# Appendix: Selection rules for rotor-synchronised C and R sequences

## A.1 Premises and statement

**Hamiltonian.** Consider a finite set of spins in a sample that rotates at the constant angular frequency $\omega_r$. One spin species, with total angular momentum $\mathbf I$, is irradiated. We set $\hbar=1$, work in the rotating frame, and take the internal interactions in their high-field form, which commutes with $I_z$:

$$H(t;w)=H_{\rm rf}(t)+H_{\rm int}(t),\qquad H_{\rm int}(t)=\sum_{a,m}w_{am}\,e^{im\omega_r t}\,T^a_{\lambda0}. \tag{1}$$

The index $a$ labels the interactions. Each has a space rank $l$, with components $|m|\le l$, and an integer spin rank $\lambda$ with respect to rotations of the irradiated spins. The $T^a_{\lambda\mu}$ are irreducible spherical tensor operators, and $T^a_{\lambda0}$ is Hermitian. The constant amplitudes $w_{am}$, written collectively as $w$, contain the coupling strengths and the crystallite orientation, and obey $w_{a,-m}=w_{am}^*$.

| Interaction | $l$ | $\lambda$ |
|---|---|---|
| Isotropic shift | 0 | 1 |
| Shift anisotropy | 2 | 1 |
| Heteronuclear dipolar coupling | 2 | 1 |
| Homonuclear dipolar coupling | 2 | 2 |
| Homonuclear scalar coupling | 0 | 0 |

For $l=2$ the amplitude $w_{a0}$ is proportional to the Legendre polynomial $P_2$ of the cosine of the angle between rotor axis and field. It vanishes at the magic angle, whose cosine is $1/\sqrt3$.

**Rotations.** Let $R_\alpha(\theta)=e^{-i\theta I_\alpha}$ and $X=R_x(\pi)$, so that $XR_z(\theta)=R_z(-\theta)X$. The tensors obey

$$R_z(\theta)\,T_{\lambda\mu}\,R_z(-\theta)=e^{-i\mu\theta}\,T_{\lambda\mu},\qquad X\,T_{\lambda0}\,X^{-1}=(-1)^\lambda\,T_{\lambda0}. \tag{2}$$

The second relation holds because $T_{\lambda0}$ transforms like the Legendre polynomial $P_\lambda$ and $X$ reverses the $z$ axis. The sign $\doteq$ denotes equality up to a scalar phase factor, which drops out of any conjugation. A rotation through a multiple of $2\pi$ is $\doteq1$.

**Sequences.** A sequence consists of $N$ elements of equal duration $\tau$, numbered $q=0,\dots,N-1$. It fills $n$ rotor periods and has an integer winding number $\nu$. We define the cycle time $t_c$ and the angle $\chi$ by

$$t_c=N\tau=\frac{2\pi n}{\omega_r},\qquad \chi=\frac{2\pi\nu}{N}.$$

All elements derive from one basic element,

$$h(s)=\omega_1(s)\,[I_x\cos\varphi(s)+I_y\sin\varphi(s)],\qquad 0\le s<\tau,$$

which is bounded and piecewise continuous and has the propagator $u(s)$. This expression fixes the sign of the radio-frequency (rf) phase, and Eq. (1) fixes the sign of $m$.

- In a sequence ${\rm C}N_n^\nu$ the basic element is a cycle, $u(\tau)\doteq1$. Element $q$ has the phase $\varphi(s)+q\chi$.
- In a sequence ${\rm R}N_n^\nu$ the number $N$ is even and the basic element is an inversion, $u(\tau)\doteq X$. Even elements have the phase $\varphi(s)+\chi/2$, and odd elements have the phase $-\varphi(s)-\chi/2$.

Conjugation by $R_z(\theta)$ adds $\theta$ to the rf phase, and conjugation by $X$ reverses its sign. Both phase rules therefore take the form

$$H_{\rm rf}(t+\tau)=G\,H_{\rm rf}(t)\,G^{-1},\qquad G=\begin{cases}R_z(\chi)&\text{for C},\\ X&\text{for R}.\end{cases} \tag{3}$$

In both cases $G^N\doteq1$; for R this uses the evenness of $N$. By Eq. (2),

$$G^{-1}\,T^a_{\lambda0}\,G=\sigma\,T^a_{\lambda0},\qquad \sigma=\begin{cases}1&\text{for C},\\ (-1)^\lambda&\text{for R}.\end{cases} \tag{4}$$

Let $u_0(s)$ be the rf propagator of element $q=0$. For C we have $u_0(\tau)\doteq1$. For R we have $u_0(\tau)\doteq R_z(\chi/2)XR_z(-\chi/2)=XR_z(-\chi)$. The two classes thus share the relation

$$Q\equiv G^{-1}u_0(\tau)\doteq R_z(-\chi). \tag{5}$$

**Effective Hamiltonian.** The rf field alone produces no net rotation over $t_c$. For C, each element is a cycle. For R, an odd element produces $Xu_0(\tau)X^{-1}\doteq R_z(-\chi)X^{-1}$, so a pair of elements produces $R_z(-2\chi)$, and $N/2$ pairs produce $R_z(-2\pi\nu)\doteq1$.

Let $U(t_2,t_1;w)$ be the propagator of the full Hamiltonian (1). Then $U(t_c,0;0)$ is a scalar phase $\eta$, and we write

$$U(t_c,0;w)=\eta\,\exp[-it_cH_{\rm eff}(w)]. \tag{6}$$

The propagator is analytic in the amplitudes. For sufficiently small $w$, the power series of the logarithm about the identity therefore defines an analytic $H_{\rm eff}$ with $H_{\rm eff}(0)=0$. Its linear part is the lowest-order average Hamiltonian,

$$\bar H(w)=\sum_{a,m,\mu}w_{am}\,L_{am\mu},\qquad [I_z,L_{am\mu}]=\mu\,L_{am\mu}. \tag{7}$$

The operators $L_{am\mu}$ do not depend on $w$. The decomposition in $\mu$ is unique, since it sorts matrix elements by the difference of the two $I_z$ eigenvalues that they connect.

**Selection rules.** The term $L_{am\mu}$ of an interaction of spin rank $\lambda$ vanishes unless

$$mn-\mu\nu=\begin{cases}NZ&\text{for }{\rm C}N_n^\nu,\\[2pt] \dfrac N2\,Z_\lambda&\text{for }{\rm R}N_n^\nu,\end{cases} \tag{8}$$

where $Z$ is any integer and $Z_\lambda$ is any integer with the parity of $\lambda$.

Both conditions are equivalent to $z=1$, where

$$z=\sigma\,\exp\!\left[\frac{2\pi i\,(mn-\mu\nu)}{N}\right]. \tag{9}$$

For $\sigma=1$, the equation $z=1$ requires $mn-\mu\nu$ to be a multiple of $N$, that is, an even multiple of $N/2$. For $\sigma=-1$ the exponential must equal $-1$, which requires an odd multiple of $N/2$. It remains to prove that $L_{am\mu}=0$ whenever $z\ne1$.

## A.2 First derivation: summation of the Magnus integral

This route evaluates $\bar H$ element by element in the frame of the rf field.

**Interaction frame.** Let $U_{\rm rf}(t)$ be the propagator of $H_{\rm rf}$ alone, and write $U(t,0;w)=U_{\rm rf}(t)\tilde U(t)$. Then $\tilde U$ is generated by $\tilde H=U_{\rm rf}^{-1}H_{\rm int}U_{\rm rf}$. Since $U_{\rm rf}(t_c)=\eta$, Eq. (6) gives $\tilde U(t_c)=\exp(-it_cH_{\rm eff})$.

The Magnus series for this exponent converges if $\int_0^{t_c}\|H_{\rm int}\|\,dt<\pi$, with $\|\cdot\|$ the operator norm. Its $j$th term contains $j$ factors of $\tilde H$ and is of degree $j$ in $w$. The linear part is therefore the first term:

$$\bar H=\frac1{t_c}\int_0^{t_c}\tilde H(t)\,dt=\sum_{a,m}\frac{w_{am}}{t_c}\int_0^{t_c}e^{im\omega_rt}\,U_{\rm rf}^{-1}(t)\,T^a_{\lambda0}\,U_{\rm rf}(t)\,dt. \tag{10}$$

**The rf propagator.** Put $t=q\tau+s$ with $0\le s\le\tau$. By Eq. (3), the propagator within element $q$ is $G^qu_0(s)G^{-q}$. Suppose that $U_{\rm rf}(q\tau)=G^qQ^q$, which is true for $q=0$. Multiplication from the left by the propagator of the element gives

$$U_{\rm rf}(q\tau+s)=G^q\,u_0(s)\,Q^q. \tag{11}$$

At $s=\tau$ we have $u_0(\tau)=GQ$, so $U_{\rm rf}((q+1)\tau)=G^{q+1}Q^{q+1}$. Equation (11) thus holds for every $q$ by induction.

**The spin factor.** The propagator $u_0(s)$ is a rotation, because its generator is linear in $\mathbf I$. It mixes the components of an irreducible tensor without changing the rank:

$$u_0^{-1}(s)\,T^a_{\lambda0}\,u_0(s)=\sum_{\mu=-\lambda}^{\lambda}c_{\lambda\mu}(s)\,T^a_{\lambda\mu}. \tag{12}$$

The coefficients $c_{\lambda\mu}(s)$ are Wigner matrix elements of the inverse rotation and are the same for all interactions of rank $\lambda$.

Now conjugate $T^a_{\lambda0}$ with the three factors of Eq. (11) in turn. The factor $G^q$ gives $\sigma^q$ by Eq. (4). The factor $u_0(s)$ gives the sum (12). Finally $Q^{-q}\doteq R_z(q\chi)$ multiplies component $\mu$ by $e^{-i\mu q\chi}$, by Eq. (2). Hence

$$U_{\rm rf}^{-1}(q\tau+s)\,T^a_{\lambda0}\,U_{\rm rf}(q\tau+s)=\sigma^q\sum_\mu e^{-2\pi i\mu\nu q/N}\,c_{\lambda\mu}(s)\,T^a_{\lambda\mu}. \tag{13}$$

**The spatial factor.** Rotor synchronisation means $\omega_r\tau=2\pi n/N$, so

$$e^{im\omega_r(q\tau+s)}=e^{2\pi imnq/N}\,e^{im\omega_rs}.$$

The factors that depend on $q$ in this expression and in Eq. (13) multiply to $z^q$. The integral (10) therefore separates into an integral over one element and a sum over elements. Comparison with Eq. (7) gives

$$L_{am\mu}=\kappa_{m\lambda\mu}\left(\frac1N\sum_{q=0}^{N-1}z^q\right)T^a_{\lambda\mu},\qquad \kappa_{m\lambda\mu}=\frac1\tau\int_0^\tau e^{im\omega_rs}\,c_{\lambda\mu}(s)\,ds. \tag{14}$$

**The sum.** Since $mn-\mu\nu$ is an integer, $z^N=\sigma^N$. This equals 1 for C, and also for R because $N$ is even. The identity $(1-z)\sum_{q=0}^{N-1}z^q=1-z^N$ then gives

$$\frac1N\sum_{q=0}^{N-1}z^q=\begin{cases}1,&z=1,\\ 0,&z\ne1.\end{cases} \tag{15}$$

Terms with $z\ne1$ vanish, which proves Eq. (8). A term with $z=1$ equals $\kappa_{m\lambda\mu}T^a_{\lambda\mu}$, so $\kappa_{m\lambda\mu}$ is its scaling factor relative to the amplitude $w_{am}$.

## A.3 Second derivation: covariance of the full propagator

This route uses Section A.1 and no result of Section A.2. It derives a symmetry of the full propagator and linearises it, without an interaction frame or a sum over elements.

**A symmetry of the Hamiltonian.** Continue the sequence to all times by Eq. (3). Because $G^N\doteq1$ and $\omega_rt_c=2\pi n$, the Hamiltonian (1) then has the period $t_c$. Regard the amplitudes as free variables, and define a linear map $g$ on them by

$$(gw)_{am}=\sigma\,e^{2\pi imn/N}\,w_{am}, \tag{16}$$

where $\sigma$ is the sign (4) of interaction $a$. This map preserves the moduli of the amplitudes and the condition $w_{a,-m}=w_{am}^*$. It therefore takes one Hermitian Hamiltonian of the form (1) to another.

A time shift by $\tau$ conjugates the rf term with $G$ and multiplies each internal term by $e^{2\pi imn/N}$. By Eq. (4), we may also write $T^a_{\lambda0}=G\,(\sigma T^a_{\lambda0})\,G^{-1}$. Together these give

$$H(t+\tau;w)=G\,H(t;gw)\,G^{-1}. \tag{17}$$

**A symmetry of the propagator.** As functions of $t$, the operators $U(t+\tau,\tau;w)$ and $G\,U(t,0;gw)\,G^{-1}$ obey the same Schrödinger equation, by Eq. (17). Both equal the identity at $t=0$. By uniqueness of the solution they coincide, and at $t=t_c$

$$U(t_c+\tau,\tau;w)=G\,U(t_c,0;gw)\,G^{-1}. \tag{18}$$

The evolution from $0$ to $t_c+\tau$ can be divided at $\tau$ or at $t_c$. Periodicity gives $U(t_c+\tau,t_c;w)=U(\tau,0;w)$, so the two divisions yield

$$U(t_c+\tau,\tau;w)\,U(\tau,0;w)=U(\tau,0;w)\,U(t_c,0;w).$$

Insert Eq. (18) and solve for the propagator with the transformed amplitudes:

$$U(t_c,0;gw)=W(w)\,U(t_c,0;w)\,W(w)^{-1},\qquad W(w)=G^{-1}U(\tau,0;w). \tag{19}$$

No expansion in $w$ has been made up to this point.

**Linearisation.** Divide Eq. (19) by $\eta$ and take the logarithm. Conjugation acts term by term on a power series, so for small $w$

$$H_{\rm eff}(gw)=W(w)\,H_{\rm eff}(w)\,W(w)^{-1}.$$

Replace $w$ by $\epsilon w$ with $\epsilon$ real. Then $H_{\rm eff}(\epsilon w)=\epsilon\bar H(w)+O(\epsilon^2)$. Without internal interactions $U(\tau,0;0)=u_0(\tau)$, so $W(\epsilon w)=Q+O(\epsilon)$. Because $H_{\rm eff}$ has no term of order zero, the corrections to $W$ first contribute at order $\epsilon^2$. The terms of order $\epsilon$ give

$$\bar H(gw)=Q\,\bar H(w)\,Q^{-1}. \tag{20}$$

By Eq. (5), the action of $g$ on the amplitudes is thus equivalent to a rotation of the average Hamiltonian through $-\chi$ about $z$.

**Comparison of coefficients.** The commutator in Eq. (7) implies $QL_{am\mu}Q^{-1}=e^{i\mu\chi}L_{am\mu}$. With Eq. (16), Eq. (20) becomes

$$\sum_{a,m,\mu}w_{am}\left(\sigma e^{2\pi imn/N}-e^{2\pi i\mu\nu/N}\right)L_{am\mu}=0.$$

This holds for all admissible amplitudes. Set all of them to zero except one pair, $w_{am}=\xi$ and $w_{a,-m}=\xi^*$ with $m\ne0$. The equation takes the form $\xi A+\xi^*B=0$, and the choices $\xi=1$ and $\xi=i$ give $A=B=0$. For $m=0$, a single real amplitude isolates the coefficient directly.

For each $a$ and $m$, the sum over $\mu$ therefore vanishes by itself. Operators of different $\mu$ occupy different matrix elements in an eigenbasis of $I_z$, so each term vanishes separately. Division by $e^{2\pi i\mu\nu/N}$ leaves

$$(z-1)\,L_{am\mu}=0. \tag{21}$$

Hence $L_{am\mu}=0$ unless $z=1$, which proves Eq. (8).

## A.4 What each route assumes

**Shared premises.** Both derivations use:

1. the high-field Hamiltonian (1), with constant amplitudes and constant spinning frequency;
2. the synchronisation $\omega_r\tau=2\pi n/N$;
3. the phase rule (3), with $N$ even for R;
4. the net rotation of the basic element, a cycle or an inversion about $x$, which gives Eq. (5);
5. the restriction to the part of $H_{\rm eff}$ that is linear in $w$.

Neither derivation uses the shape of $\omega_1(s)$ or $\varphi(s)$ within the element. The rules therefore hold for every basic element with the required net rotation. Neither uses the space rank or the angle of the rotor axis, which enter through the amplitudes $w_{am}$.

**The first route** also uses the Magnus expansion, with the convergence condition stated above, and the transformation law (12) of an irreducible tensor under a general rotation. It needs the rf propagator at every instant of the element. In return it shows that each term is proportional to $T^a_{\lambda\mu}$, so that $|\mu|\le\lambda$, and it supplies the scaling factor.

Equation (14) also shows that condition (8) is necessary but not sufficient for a term to be present. For example, $m=\mu=0$ satisfies the rule for any C sequence. If the element is a $2\pi$ pulse of constant amplitude and phase, however, then $c_{10}(s)=\cos(2\pi s/\tau)$ and $\kappa_{010}=0$.

**The second route** uses the periodic continuation of the sequence, the freedom to vary the amplitudes, and the analyticity of $H_{\rm eff}$ near $w=0$. It needs the rf propagator of an element at its end point alone, and it uses no property of $T^a_{\lambda0}$ other than Hermiticity and Eq. (4). It therefore applies to any Hermitian operator that conjugation by $G$ multiplies by a sign. It leaves the size of an allowed term undetermined, because Eq. (21) is empty when $z=1$.

Equation (19) was obtained without premises 4 and 5. Consequently the cycle propagators for $w$ and $gw$ have the same eigenvalues at any coupling strength and for any net rotation of the element.

## A.5 Example: proton shift anisotropy under ${\rm R}18_2^5$

**Allowed terms.** Take $N=18$, $n=2$ and $\nu=5$, with spinning at the magic angle. Rule (8) reads $2m-5\mu=9Z_\lambda$. The values of $2m-5\mu$ are:

| | $m=-2$ | $m=-1$ | $m=0$ | $m=1$ | $m=2$ |
|---|---|---|---|---|---|
| $\mu=-2$ | 6 | 8 | 10 | 12 | 14 |
| $\mu=-1$ | 1 | 3 | 5 | 7 | **9** |
| $\mu=0$ | −4 | −2 | **0** | 2 | 4 |
| $\mu=1$ | **−9** | −7 | −5 | −3 | −1 |
| $\mu=2$ | −14 | −12 | −10 | −8 | −6 |

For $\lambda=1$ an odd multiple of 9 is required, which selects $(m,\mu)=(2,-1)$ and $(-2,1)$. The shift anisotropy and the heteronuclear dipolar coupling are thus allowed, while the isotropic shift, with $m=0$, is removed.

For even $\lambda$ a multiple of 18 is required, which selects $(0,0)$. The homonuclear scalar coupling survives. The homonuclear dipolar coupling drops out of $\bar H$, because its $m=0$ amplitude vanishes at the magic angle.

**Model.** Consider an isolated proton as a model of a hydroxyl group in a gate oxide. Assume an axially symmetric shift tensor, so that

$$H_{\rm int}=[\omega_{\rm iso}+\omega_aP_2(\cos\vartheta)]\,I_z.$$

Here $\omega_{\rm iso}$ is the isotropic offset, $\omega_a>0$ is the anisotropy, and $\vartheta$ is the angle between the tensor axis and the field. Let the tensor axis make the angle $\beta$ with the rotor axis and have the azimuth $\psi=\omega_rt+\gamma$, measured from the plane of rotor axis and field. Then $\cos\vartheta=(\cos\beta+\sqrt2\sin\beta\cos\psi)/\sqrt3$, and

$$P_2(\cos\vartheta)=\frac{\sin2\beta}{\sqrt2}\cos\psi+\frac{\sin^2\beta}{2}\cos2\psi.$$

The amplitude of the $m=2$ component is therefore $w_2=\tfrac14\omega_a\sin^2\beta\;e^{2i\gamma}$.

**Scaling factor.** Choose as the basic element a $\pi$ pulse of constant amplitude with $\varphi=0$. The condition $\omega_1\tau=\pi$ gives $\omega_1=N\omega_r/(2n)=\tfrac92\omega_r$. We use $T_{10}=I_z$ and $T_{1,\pm1}=\mp I_\pm/\sqrt2$.

A pulse along $x$ takes $I_z$ to $I_z\cos\omega_1s+I_y\sin\omega_1s$ in the interaction frame, and $I_y=i(T_{11}+T_{1,-1})/\sqrt2$. With the phase $\chi/2=5\pi/18$ of the first element, Eq. (12) gives

$$c_{1,\pm1}(s)=\frac{i}{\sqrt2}\,e^{\mp i\chi/2}\sin\omega_1s.$$

Put $x=s/\tau$ and $b=2\omega_r\tau=4\pi/9$. The integral in Eq. (14) for $m=2$ is

$$\int_0^1e^{ibx}\sin\pi x\,dx=k\,e^{ib/2},\qquad k=\frac{2\pi\cos(b/2)}{\pi^2-b^2},$$

where $k$ = 0.608. Since $\chi/2+b/2=\pi/2$, the scaling factors are $\kappa_{2,1,-1}=-k/\sqrt2$ and $\kappa_{-2,1,1}=k/\sqrt2$. The two allowed terms add up to

$$\bar H=-\frac k2\,(w_2I_-+w_2^*I_+)=-\Omega\,(I_x\cos2\gamma+I_y\sin2\gamma),\qquad \Omega=\frac k4\,\omega_a\sin^2\beta. \tag{22}$$

This Hamiltonian generates a rotation about a transverse axis. Under it, an initial polarisation along $z$ is multiplied by $\cos(\Omega pt_c)$ after $p$ cycles. The azimuth $\gamma$ sets the direction of the axis and does not appear in this factor, because the selection rule pairs each of $\mu=\pm1$ with a single value of $m$.

**Numerical values.** At a spinning frequency $\omega_r/2\pi$ of 20 kHz, the cycle lasts 0.100 ms, the rf nutation frequency $\omega_1/2\pi$ is 90 kHz, and the pulse phases are ±50°.

For the model proton, assume an anisotropy $\omega_a/2\pi$ of 8 kHz and an offset $\omega_{\rm iso}/2\pi$ of 1 kHz. Since $|P_2|\le1$ and $\|I_z\|=1/2$, the integral of $\|H_{\rm int}\|$ over a cycle is at most $t_c(|\omega_{\rm iso}|+\omega_a)/2$. This bound equals 2.83, which is less than $\pi$, so the Magnus series converges for every orientation. For $\beta=\pi/3$, Eq. (22) gives the model a recoupled frequency $\Omega/2\pi$ of 0.912 kHz, which is a lowest-order rotation of 32.8° per cycle, independent of $\gamma$ and of the isotropic offset.

How does the recoupled anisotropy show itself in a powder, where all orientations contribute? The plot shows the lowest-order polarisation $\cos(\Omega pt_c)$, averaged over $\beta$ with the weight $\sin\beta$ and drawn continuously between integer $p$, for anisotropies $\omega_a/2\pi$ of 8 kHz and 4 kHz at a spinning frequency of 20 kHz. The spread of $\Omega$ over the orientations damps the oscillation, and halving the anisotropy doubles its time scale, so the position of the first minimum measures $\omega_a$.

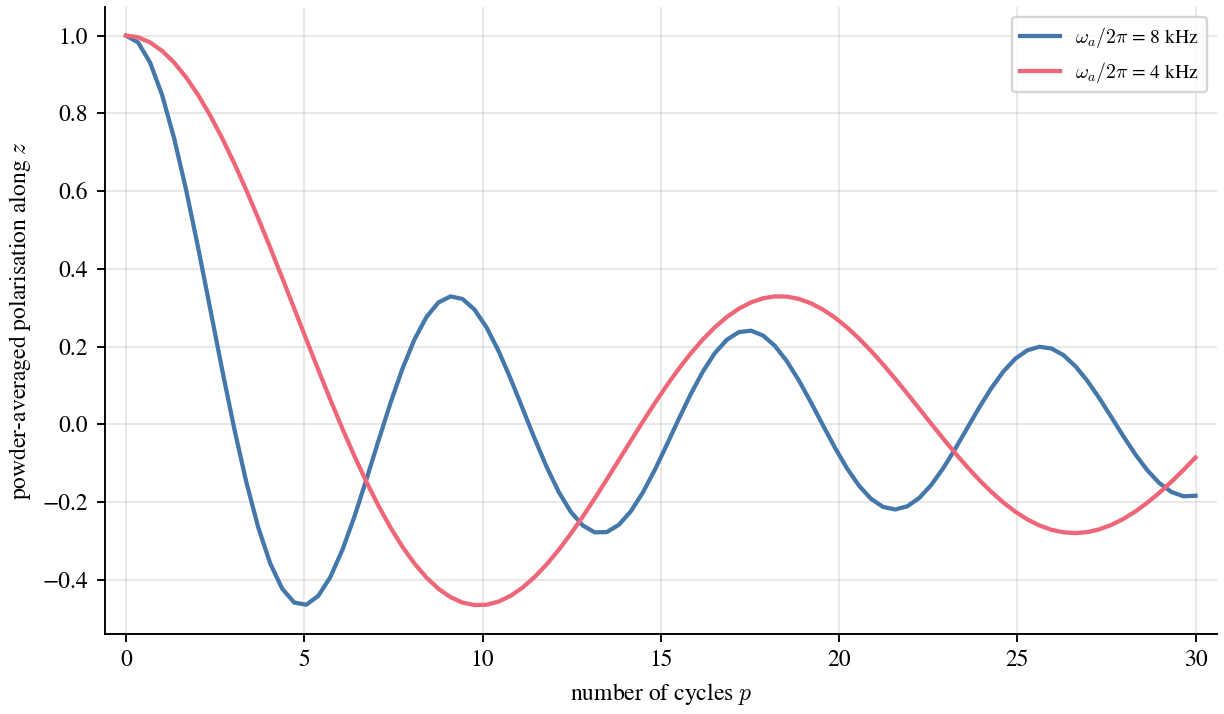

